# Zeroth and first spectral moments of collision-induced absorption

## 1. Premises and conventions

Gaussian units; $\omega$ is an angular frequency. A dilute gas of volume $V$ and refractive index 1 holds linear molecules 1 (density $n_1$) and isotropic molecules 2 (density $n_2$). The absorption treated is that of independent 1–2 pairs, with the light field uniform over a pair.

- $\mathbf r$ runs from molecule 1 to molecule 2, $\hat r=\mathbf r/r$, and $\Omega$ is the direction of the axis of molecule 1.
- $m$ is the reduced mass of the pair, $I$ the moment of inertia of molecule 1, taken as a rigid rotor.
- The potential $U(r)$ is isotropic. Apart from the centre-of-mass motion,
$$H=-\frac{\hbar^2}{2m}\nabla_{\mathbf r}^2-\frac{\hbar^2}{2I}\nabla_\Omega^2+U(r).\tag{1}$$
- States $i$ of energy $E_i$ have weights $P_i=e^{-E_i/k_BT}/Z$, and $\omega_{fi}=(E_f-E_i)/\hbar$.
- The pair dipole has one component $(\lambda,L)$ with real $A(r)$ and $\lambda+L$ odd. Its spherical components $\nu=0,\pm1$ are
$$\mu_\nu=\frac{4\pi}{\sqrt3}\,A(r)\sum_q C(\lambda L1;q,\nu-q,\nu)\,Y_{\lambda q}(\Omega)\,Y_{L,\nu-q}(\hat r),\tag{2}$$
with Clebsch–Gordan coefficients $C$.

Under complex conjugation $Y_{lq}^*=(-1)^qY_{l,-q}$, and reversing all projections multiplies $C$ by $(-1)^{\lambda+L-1}=1$. Hence $\mu_\nu^*=(-1)^\nu\mu_{-\nu}$, so the Cartesian components $\mu_c$ are real functions.

## 2. Absorption coefficient and spectral density

Let the field be $E_0\cos\omega t$ along $z$, with $\omega>0$. The perturbation is $-\mu_zE_0\cos\omega t$, and the golden rule gives the upward rate
$$w_{i\to f}=\frac{\pi E_0^2}{2\hbar^2}\,|\langle f|\mu_z|i\rangle|^2\,\delta(\omega_{fi}-\omega).$$
The downward rate $f\to i$ is the same. The net power absorbed per pair is therefore
$$\hbar\omega\,\frac{\pi E_0^2}{2\hbar^2}\sum_{i,f}(P_i-P_f)\,|\langle f|\mu_z|i\rangle|^2\,\delta(\omega_{fi}-\omega).$$

Three substitutions follow:

1. On the support of the delta function $P_f=P_ie^{-\hbar\omega/k_BT}$.
2. $H$ is invariant under joint rotations, so in the sum over degenerate states $|\langle f|\mu_z|i\rangle|^2$ may be replaced by $\tfrac13|\langle f|\boldsymbol\mu|i\rangle|^2$.
3. There are $n_1n_2V^2$ pairs in $V$, hence $n_1n_2V$ per unit volume.

Division of the power per unit volume by the intensity $cE_0^2/8\pi$ gives the absorption coefficient
$$\kappa(\omega)=\frac{4\pi^2}{3\hbar c}\,n_1n_2\,\omega\left(1-e^{-\hbar\omega/k_BT}\right)G(\omega),\tag{3}$$
$$G(\omega)=V\sum_{i,f}P_i\,|\langle f|\boldsymbol\mu|i\rangle|^2\,\delta(\omega_{fi}-\omega).\tag{4}$$

Definition (4) holds for both signs of $\omega$. The moments are two-sided:
$$M_n=\int_{-\infty}^{\infty}\omega^nG(\omega)\,d\omega .$$

**Moments from a spectrum.** Exchanging the labels $i$ and $f$ in $G(-\omega)$ turns $P_i$ into $P_f$, so
$$G(-\omega)=e^{-\hbar\omega/k_BT}G(\omega).$$
Folding the negative axis onto the positive one,
$$M_0=\int_0^\infty(1+e^{-\hbar\omega/k_BT})\,G\,d\omega,\qquad M_1=\int_0^\infty\omega(1-e^{-\hbar\omega/k_BT})\,G\,d\omega .$$
Inserting $G$ from (3), with $(1+e^{-y})/(1-e^{-y})=\coth(y/2)$,
$$M_0=\frac{3\hbar c}{4\pi^2n_1n_2}\int_0^\infty\frac{\kappa(\omega)}{\omega}\coth\frac{\hbar\omega}{2k_BT}\,d\omega,\qquad
M_1=\frac{3\hbar c}{4\pi^2n_1n_2}\int_0^\infty\kappa(\omega)\,d\omega.\tag{5}$$

## 3. Zeroth moment

Integrating (4) over $\omega$ removes the delta function. Completeness of the states $f$ then gives
$$M_0=V\sum_iP_i\,\langle i|\boldsymbol\mu\cdot\boldsymbol\mu|i\rangle .$$
The operator $\boldsymbol\mu\cdot\boldsymbol\mu$ is multiplicative, so the configuration density suffices. By (1), $H$ is invariant under separate rotations of $\mathbf r$ and of $\Omega$. The density thus depends on $r$ alone, and it defines the pair distribution function $g$:
$$\sum_iP_i|\psi_i(\mathbf r,\Omega)|^2=\frac{g(r)}{4\pi V},\qquad g\to1\ \text{for}\ r\to\infty,\ V\to\infty.\tag{6}$$

Let $\langle\cdots\rangle$ be the average over $\hat r$ and $\Omega$, each with weight $1/4\pi$. Orthonormality of the $Y$ removes the cross terms in $q$:
$$\Big\langle\sum_\nu|\mu_\nu|^2\Big\rangle=\frac{16\pi^2}{3}\,\frac{A^2}{(4\pi)^2}\sum_\nu\sum_qC(\lambda L1;q,\nu-q,\nu)^2=\frac{A^2}{3}\cdot3=A^2,$$
because the inner sum is 1 for each $\nu$. Therefore
$$\boxed{M_0=\int A(r)^2\,g(r)\,d^3r}\tag{7}$$

## 4. First moment

**Double commutator.** From (4),
$$M_1=V\sum_iP_i\sum_cS_{ic},\qquad S_{ic}=\sum_f\omega_{fi}\,|\langle f|\mu_c|i\rangle|^2 .$$
Since $\langle f|[H,\mu_c]|i\rangle=\hbar\omega_{fi}\langle f|\mu_c|i\rangle$, completeness gives
$$\hbar S_{ic}=\langle i|\mu_c[H,\mu_c]|i\rangle .$$
$S_{ic}$ is real and $[H,\mu_c]$ is anti-Hermitian, so the complex conjugate reads $\hbar S_{ic}=-\langle i|[H,\mu_c]\mu_c|i\rangle$. Half the sum of both forms is
$$S_{ic}=\frac1{2\hbar}\,\langle i|\,[\mu_c,[H,\mu_c]]\,|i\rangle.\tag{8}$$

**Evaluation.** $U$ commutes with $\mu_c$. For a real function $f$ and any $\psi$,
$$[\nabla^2,f]\psi=(\nabla^2f)\psi+2\nabla f\cdot\nabla\psi .$$
Applying this to $\psi$ and to $f\psi$,
$$[f,[\nabla^2,f]]\psi=2f\,\nabla f\cdot\nabla\psi-2\nabla f\cdot\nabla(f\psi)=-2|\nabla f|^2\psi .$$
The same product rule holds for $\nabla_\Omega$ on the unit sphere. Hence
$$[\mu_c,[H,\mu_c]]=\frac{\hbar^2}{m}|\nabla_{\mathbf r}\mu_c|^2+\frac{\hbar^2}{I}|\nabla_\Omega\mu_c|^2 .$$
This is again multiplicative, so (6) applies:
$$M_1=\frac\hbar2\int g(r)\Big\langle\sum_c\Big(\frac{|\nabla_{\mathbf r}\mu_c|^2}{m}+\frac{|\nabla_\Omega\mu_c|^2}{I}\Big)\Big\rangle d^3r.\tag{9}$$

**Angular averages.** The spherical components arise from the Cartesian ones by a constant unitary matrix, so $\sum_c|\nabla\mu_c|^2=\sum_\nu|\nabla\mu_\nu|^2$. Integration by parts on the closed sphere gives
$$\int\nabla_\Omega Y_{lq}^*\cdot\nabla_\Omega Y_{lq'}\,d\Omega=-\int Y_{lq}^*\nabla_\Omega^2Y_{lq'}\,d\Omega=l(l+1)\,\delta_{qq'} .$$

- Rotor term: the sum of section 3 acquires the factor $\lambda(\lambda+1)$, giving $\lambda(\lambda+1)A^2$.
- Translational term: $\nabla_{\mathbf r}=\hat r\,\partial_r+r^{-1}\nabla_{\hat r}$ has orthogonal parts. The radial part replaces $A^2$ by $A'^2$, and the angular part contributes $L(L+1)A^2/r^2$.

Thus
$$\boxed{M_1=\frac\hbar2\int\left[\frac1m\left(A'^2+\frac{L(L+1)}{r^2}A^2\right)+\frac{\lambda(\lambda+1)}{I}A^2\right]g(r)\,d^3r}\tag{10}$$

**Check of the rotor term on a line spectrum.** By the Wigner–Eckart theorem, an order-$\lambda$ harmonic takes level $j$ to $j'$ with relative strength $(2j'+1)\begin{pmatrix}j&\lambda&j'\\0&0&0\end{pmatrix}^2$. For $j=3$, $\lambda=2$ the strengths are $9/35$, $4/15$ and $10/21$ for $j'=1,3,5$, with sum 1. The changes of $j(j+1)$ are $-10$, $0$ and $18$, and their weighted mean is $6=\lambda(\lambda+1)$. Multiplied by $\hbar M_0/2I$, this is the rotor term of (10) for $\lambda=2$.

## 5. Quadrupole induction

Molecule 1 carries an axial quadrupole $\Theta$, defined by its potential
$$\phi=\frac{\Theta}{r^3}\,P_2(\cos\theta),$$
where $\theta$ is the angle between the axis and $\hat r$. Molecule 2 is a point with isotropic polarizability $a$ (a volume). The induced dipole is $\boldsymbol\mu=-a\nabla\phi$.

**Orders.**

- For fixed $\hat r$, $\phi$ is a harmonic of order 2 in $\Omega$, and $\nabla_{\mathbf r}$ leaves that order unchanged: $\lambda=2$.
- Each Cartesian component of $\nabla\phi$ satisfies Laplace's equation for $r>0$ and scales as $r^{-4}$. Decaying solutions have the form $r^{-L-1}Y_{LM}$, so $L=3$.
- $\boldsymbol\mu$ is a vector under joint rotations. Products of $Y_2(\Omega)$ and $Y_3(\hat r)$ contain one vector combination, up to a factor, and this is (2).

**Amplitude.** One configuration fixes the factor. With the axis and $\hat r$ both along $z$, $\phi=\Theta/r^3$ on the axis and $\mu_z=3a\Theta/r^4$. In (2) the term $q=0$ survives. With $Y_{l0}=\sqrt{(2l+1)/4\pi}$ and $C(231;000)=3/\sqrt{35}$,
$$\mu_0=\frac{4\pi}{\sqrt3}\,A\,\frac{3}{\sqrt{35}}\,\frac{\sqrt{5\cdot7}}{4\pi}=\sqrt3\,A .$$
Equating the two results,
$$A(r)=\frac{\sqrt3\,a\,\Theta}{r^4}.\tag{11}$$

**Check.** The field components are $E_r=3\Theta P_2/r^4$ and $E_\theta=3\Theta\cos\theta\sin\theta/r^4$. Their mean squares are $\tfrac95\Theta^2/r^8$ and $\tfrac65\Theta^2/r^8$. The sum times $a^2$ is $3a^2\Theta^2/r^8=A^2$.

**Moments.** Here $A'=-4A/r$, so
$$A'^2+\frac{12A^2}{r^2}=\frac{28A^2}{r^2}=\frac{84\,a^2\Theta^2}{r^{10}} .$$
With a length $\sigma$, $x=r/\sigma$ and
$$J_n=\int_0^\infty x^{2-n}g\,dx,$$
equations (7) and (10) become
$$M_0=\frac{12\pi a^2\Theta^2}{\sigma^5}J_8,\qquad
M_1=\frac\hbar2\left[\frac{336\pi a^2\Theta^2}{m\sigma^7}J_{10}+\frac6I\,M_0\right].\tag{12}$$

**Lennard-Jones pair.** Take the classical low-density form $g=e^{-U/k_BT}$ with $U=4\varepsilon(x^{-12}-x^{-6})$, and set $b=4\varepsilon/k_BT$. Substitute $t=bx^{-12}$, so that
$$x=(b/t)^{1/12},\qquad dx=-\tfrac1{12}b^{1/12}t^{-13/12}dt,\qquad bx^{-6}=\sqrt{bt} .$$
Expand $e^{\sqrt{bt}}$ in powers. All terms are positive, so sum and integral may be exchanged. Each term is a gamma function, and for $n>3$
$$J_n=\frac{b^{(3-n)/12}}{12}\sum_{p=0}^{\infty}\frac{b^{p/2}}{p!}\,\Gamma\!\left(\frac{n-3}{12}+\frac p2\right).\tag{13}$$

## 6. Illustration: a model N$_2$–CH$_4$ mixture at 160 K

Molecule 1 is N$_2$ and molecule 2 is CH$_4$. The dipole (11) is the one component kept. The result belongs to this model.

| Quantity | Value | Status |
|---|---|---|
| masses of N, CH$_4$ | 14 amu, 16 amu | given |
| partial pressure of each gas | 10⁵ Pa | given |
| quadrupole magnitude $\lvert\Theta\rvert$ | 1.5 D Å | assumed |
| polarizability $a$ | 2.6 Å$^3$ | assumed |
| $\sigma$ | 3.7 Å | assumed |
| $\varepsilon/k_B$ | 120 K | assumed |
| N–N distance $d$ | 1.1 Å | assumed |

**Inputs to (12).** The reduced mass is $m=10.2$ amu. Two N atoms at distance $d/2$ from the centre give $I=m_{\rm N}d^2/2=8.47$ amu Å$^2$. With $b=3$, series (13) summed through $p=60$ gives $J_8=0.371$ and $J_{10}=0.284$.

**Zeroth moment.**
$$M_0=0.307\ \text{D}^2\,\text{Å}^3 .$$

**First moment.** The ratio $M_1/M_0$ is the mean angular frequency of $G$:
$$\frac{M_1}{M_0}=2.74 × 10¹²\ \text{s}^{-1},\qquad \frac{M_1}{2\pi cM_0}=14.5\ \text{cm}^{-1}.$$
Of this wavenumber, translation supplies 2.60 cm$^{-1}$ and rotation 11.9 cm$^{-1}$. The rotor term is the larger one in this model.

The plot below shows how pairs at each distance $r$ contribute to the mean wavenumber $M_1/2\pi cM_0$ at 160 K, per unit of distance, so that the areas under the curves are the two parts just given. Both contributions peak slightly beyond $\sigma$, and the rotational one is the larger throughout the peak.

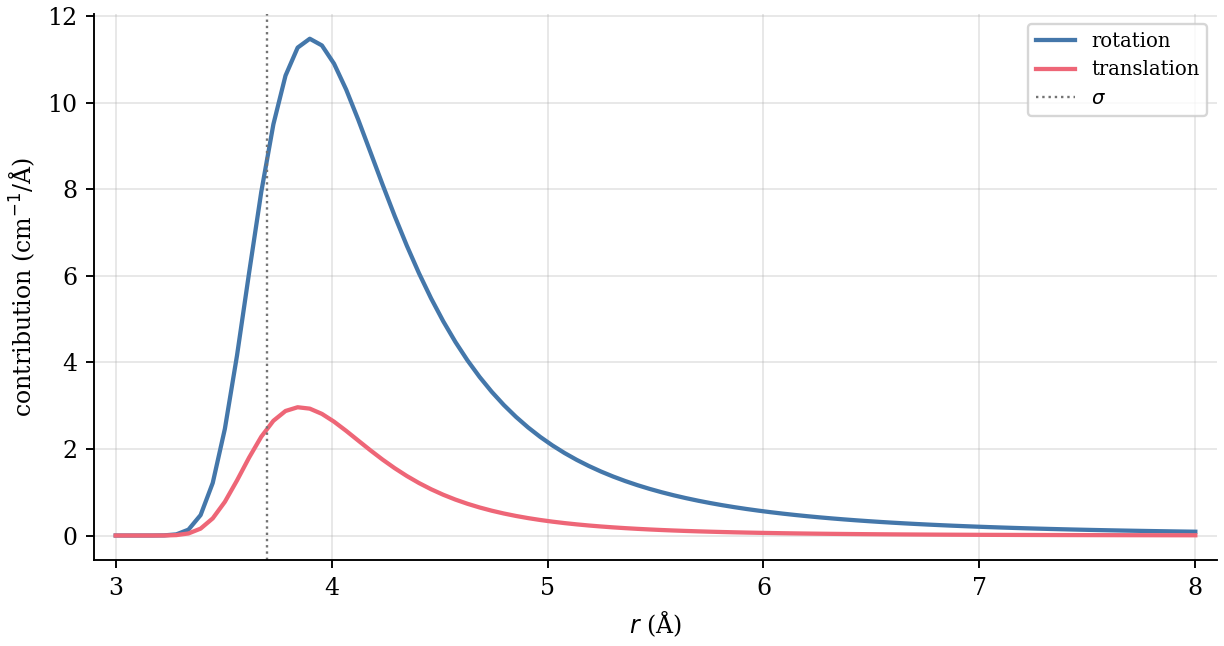

**Integrated absorption.** The ideal-gas law gives $n_1=n_2=4.53 \times 10^{19}$ cm$^{-3}$. With $\tilde\nu=\omega/2\pi c$, equation (5) yields
$$\int_0^\infty\kappa\,d\tilde\nu=\frac{2\pi n_1n_2}{3\hbar c^2}\,M_1=0.00380\ \text{cm}^{-2}.$$
For dipoles expressed in SI units, $M_1$ in this formula is replaced by $M_1/4\pi\varepsilon_0$.